# Leapfrog stability limit and plasma-frequency error in particle-in-cell codes

A particle-in-cell code advances charged particles in finite time steps $\Delta t$, in the field that the particles themselves produce. We derive which steps keep a cold plasma oscillation bounded, and at what frequency the computed oscillation runs. At each prompt marked **Predict**, work out your own answer before reading on.

## Premises

We use SI units. The electron has charge $-e$ and mass $m$, and $\varepsilon_0$ is the vacuum permittivity.

1. The motion is one-dimensional along $x$, nonrelativistic and electrostatic, with no magnetic field and no collisions.
2. The ions are singly charged and immobile, with uniform density $n_0$.
3. The electrons are cold: in equilibrium they are at rest with density $n_0$. We treat them as plane sheets. The sheet with equilibrium position $x_0$ is found at $x_0+\xi$ at time $t$.
4. The sheets keep their order along $x$. To the left of the disturbed region lies a plane $x_r$ that no electron crosses and at which the field vanishes.
5. The field at a sheet follows from Gauss's law for the continuous charge distribution at the same instant. Time is thus discretised, while space remains continuous.

A simulation particle that stands for many electrons has the charge-to-mass ratio of one electron, so it obeys the same equation of motion.

## Step 1. The oscillation to be reproduced

**Predict.** A sheet moves to the right by $\xi$. How much net charge per unit area now lies between $x_r$ and the sheet?

By premise 4, the electrons in that interval are the ones that were there in equilibrium, and their charge per area is $-en_0(x_0-x_r)$. The fixed ions in the interval contribute $en_0(x_0+\xi-x_r)$. The sum is $en_0\xi$. Since the field vanishes at $x_r$, Gauss's law gives the field at the sheet as

$$E=\frac{en_0\,\xi}{\varepsilon_0}.$$

With $v$ the velocity of the sheet, Newton's law $m\,dv/dt=-eE$ becomes

$$\frac{d\xi}{dt}=v,\qquad \frac{dv}{dt}=-\omega_p^2\,\xi,\qquad \omega_p=\sqrt{\frac{n_0e^2}{\varepsilon_0 m}}. \tag{1}$$

Each sheet is a harmonic oscillator at the plasma frequency $\omega_p$, independent of the other sheets. It is therefore enough to follow one of them.

## Step 2. The leapfrog scheme

Positions are stored at the times $t_j=j\,\Delta t$, with $j$ an integer, and are written $\xi_j$. By premise 5 the acceleration is known at these same times.

**Predict.** At which times should the velocities be stored so that both derivatives in (1) become centred differences?

They belong halfway between the positions. The change of velocity from $t_{j-1/2}$ to $t_{j+1/2}$ is then centred on $t_j$, where the acceleration is known. The change of position from $t_j$ to $t_{j+1}$ is centred on $t_{j+1/2}$, where the velocity is known. This defines the leapfrog scheme:

$$v_{j+1/2}=v_{j-1/2}-\omega_p^2\,\xi_j\,\Delta t,\qquad \xi_{j+1}=\xi_j+v_{j+1/2}\,\Delta t. \tag{2}$$

**Predict.** Eliminate the velocities. How many parameters remain?

The position update gives $v_{j+1/2}=(\xi_{j+1}-\xi_j)/\Delta t$ and, one step earlier, $v_{j-1/2}=(\xi_j-\xi_{j-1})/\Delta t$. Insert both into the velocity update and multiply by $\Delta t$:

$$\xi_{j+1}-2\xi_j+\xi_{j-1}=-s^2\xi_j,\qquad s\equiv\omega_p\Delta t>0. \tag{3}$$

One dimensionless parameter, $s$, remains. We call the scheme **stable** if every solution of (3) stays bounded as $j\to\infty$. The velocities, being differences of positions divided by $\Delta t$, are then bounded too.

## Step 3. The amplification factors

The recurrence (3) is linear with constant coefficients, so we try $\xi_j=\lambda^j$, where $\lambda$ is the amplification factor per step. Division by $\lambda^{j-1}$ gives

$$\lambda^2-(2-s^2)\lambda+1=0, \tag{4}$$

with the roots

$$\lambda_\pm=1-\frac{s^2}{2}\pm\frac{s}{2}\sqrt{s^2-4}.$$

When the roots differ, the general solution is a linear combination of $\lambda_+^j$ and $\lambda_-^j$, with the two constants fixed by $\xi_0$ and $\xi_1$.

**Predict.** Can both roots lie inside the unit circle, so that the scheme damps the oscillation?

They cannot. The product of the roots equals the constant term of (4), so $\lambda_+\lambda_-=1$. Either both have modulus one, or one of them lies outside the unit circle. The sign of $s^2-4$ separates three cases.

## Step 4. Small steps: the dispersion relation

For $0<s<2$ the roots are distinct complex conjugates with product one, so each has modulus one. Write them as $\lambda=\exp(\mp i\omega\Delta t)$, which defines the numerical frequency $\omega$. Samples taken at intervals $\Delta t$ do not distinguish frequencies that differ by a multiple of $2\pi/\Delta t$, and we adopt the branch $0<\omega\Delta t<\pi$.

**Predict.** Divide (4) by $\lambda$. What equation does $\omega$ satisfy?

The division gives

$$\lambda+\frac1\lambda=2-s^2. \tag{5}$$

The left side is $2\cos\omega\Delta t$. The identity $1-\cos\theta=2\sin^2(\theta/2)$ turns (5) into $4\sin^2(\omega\Delta t/2)=s^2$. On our branch the sine is positive, so

$$\boxed{\;\sin\frac{\omega\Delta t}{2}=\frac{\omega_p\Delta t}{2}\;} \tag{6}$$

The general real solution is $\xi_j=A\cos\omega t_j+B\sin\omega t_j$, with constants $A$ and $B$, and it is bounded.

For a sheet released from rest at $\xi_0=A$, start the scheme with a half step of acceleration, $v_{1/2}=-\omega_p^2A\,\Delta t/2$. Then $\xi_1=A(1-s^2/2)=A\cos\omega\Delta t$, so $B=0$. The computed motion $A\cos\omega t_j$ has the same amplitude as the solution $A\cos\omega_pt$ of (1), but its frequency is different.

## Step 5. Large steps: the stability limit

**Predict.** No real $\omega$ satisfies (6) when $s>2$. What does the sheet do then? Is the borderline $s=2$ stable?

For $s>2$ the roots are real and distinct. Their product is positive and their sum $2-s^2$ is negative, so both are negative. Write them as $\lambda=-\exp(\pm g)$ with $g>0$. Equation (5) becomes $2\cosh g=s^2-2$, and the identity $1+\cosh g=2\cosh^2(g/2)$ gives

$$\cosh\frac g2=\frac s2,\qquad \xi_j=(-1)^j\left[A\exp(gj)+B\exp(-gj)\right]. \tag{7}$$

The first term changes sign at every step and grows by the factor $\exp g$. Equation (1) has no growing solution, so the growth is produced by the time stepping. It describes the sheets for as long as they keep their order, as premise 4 requires.

For $s=2$ the root $\lambda=-1$ is double, and (3) reads $\xi_{j+1}+2\xi_j+\xi_{j-1}=0$. Substitution shows that

$$\xi_j=(-1)^j(A+Bj)$$

solves it, and this is unbounded for $B\neq0$. The three cases together prove that the scheme is stable if and only if

$$\boxed{\;\omega_p\Delta t<2\;} \tag{8}$$

Equivalently, one plasma period $2\pi/\omega_p$ must contain more than $\pi$ steps.

## Step 6. The frequency error

**Predict.** Within the stable range, is $\omega$ above or below $\omega_p$? Which power of $\Delta t$ leads the error?

Since $\sin z<z$ for $z>0$, equation (6) gives $\omega_p<\omega$: the computed oscillation runs too fast. Solving (6) for $\omega$ gives the fractional error

$$\delta\equiv\frac{\omega-\omega_p}{\omega_p}=\frac2s\arcsin\frac s2-1. \tag{9}$$

To expand it, write $\arcsin z=\int_0^z(1-u^2)^{-1/2}\,du$ and integrate the binomial series term by term, which is allowed for $|z|<1$:

$$\arcsin z=\sum_{k=0}^\infty c_kz^{2k+1},\qquad c_k=\frac{1}{4^k(2k+1)}\binom{2k}{k}.$$

The first coefficients are $c_0=1$, $c_1=1/6$ and $c_2=3/40$. With $z=s/2$, the term $k=0$ cancels the $-1$ in (9), leaving

$$\delta=\sum_{k=1}^\infty c_k\left(\frac s2\right)^{2k}=\frac{s^2}{24}+\frac{3s^4}{640}+\cdots \tag{10}$$

For small steps, therefore,

$$\boxed{\;\frac{\omega-\omega_p}{\omega_p}\simeq\frac{(\omega_p\Delta t)^2}{24}\;} \tag{11}$$

**Predict.** Does (11) overestimate or underestimate the error, and by how much at most?

Every term of (10) is positive, so (11) underestimates it. The coefficients decrease, because

$$\frac{c_{k+1}}{c_k}=\frac{(2k+1)^2}{(2k+2)(2k+3)}<1.$$

Replacing each $c_k$ with $k\ge2$ by $c_2$ thus bounds the remainder by a geometric series of ratio $s^2/4$:

$$0<\delta-\frac{s^2}{24}<\frac{3s^4}{640}\,\frac{1}{1-s^2/4}.$$

The positive terms also show that $\delta$ rises steadily with $s$. By (9) it approaches $\pi/2-1$ as $s\to2$. Over a time $t$ the frequency error accumulates into a phase lead

$$\Delta\phi=(\omega-\omega_p)\,t=\delta\,\omega_pt. \tag{12}$$

## Numerical illustration: an argon capacitive reactor

Consider an argon capacitive reactor at 10 mTorr with a plasma density of 10¹⁶ m⁻³. We model its bulk by premises 1 to 5. The ion mass and the gas pressure then drop out, since the ions are fixed and there are no collisions. An assumed drive frequency of 13.56 MHz sets the period $T$ = 73.7 ns, which we divide into $K$ steps, so that $\Delta t=T/K$. The results below concern the free plasma oscillation of this model.

Equation (1) gives $\omega_p$ = 5.64 × 10⁹ s⁻¹, or $\omega_p/2\pi$ = 898 MHz. By (8) the step must be shorter than 355 ps, which requires at least 209 steps per drive period.

**Predict.** What happens with $K$ = 200?

Then $s$ = 2.08, which is beyond the limit. By (7) the growing term is multiplied in magnitude by 1.76 at each step, and by 283 in ten steps.

For stable choices, (9), (11) and (12) give the following values.

| $K$ | $\Delta t$ (ps) | $s$ | $\delta$ (%) | $s^2/24$ (%) | Phase lead over $T$ (rad) |
|---|---|---|---|---|---|
| 250 | 295 | 1.66 | 18.12 | 11.54 | 75.4 |
| 500 | 147 | 0.832 | 3.136 | 2.885 | 13.0 |
| 2000 | 36.9 | 0.208 | 0.1812 | 0.1803 | 0.754 |
| 4000 | 18.4 | 0.104 | 0.04513 | 0.04507 | 0.188 |

Between the last two rows the step is halved and the error falls by a factor of 4.01, close to the factor 4 that (11) predicts.

The frequency error $\delta$ is plotted against $s$ on logarithmic axes, from the full result (9) and from the estimate (11), with the four steps of the table marked as points. For small steps the two curves run together along a straight line of slope 2. Towards the stability limit $s=2$ the full error bends upward and approaches 57.1 %, while the estimate reaches only 16.7 %.

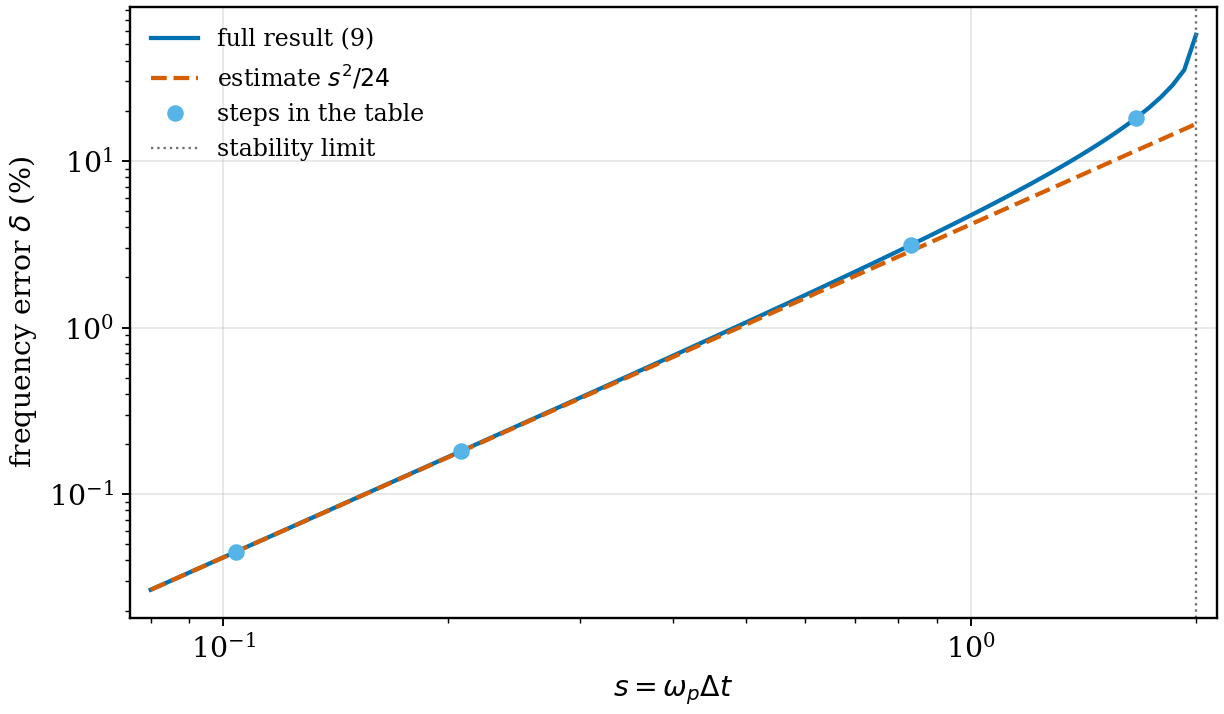

**Predict.** Which step holds the frequency error to 0.1 %?

Inverting (11) gives the estimate $s\simeq\sqrt{24\,\delta}$ = 0.1549, and solving (9) numerically gives $s$ = 0.1547. The step may therefore be at most 27.4 ps, which requires at least 2690 steps per drive period. This step is shorter than the stability limit by a factor of 12.9.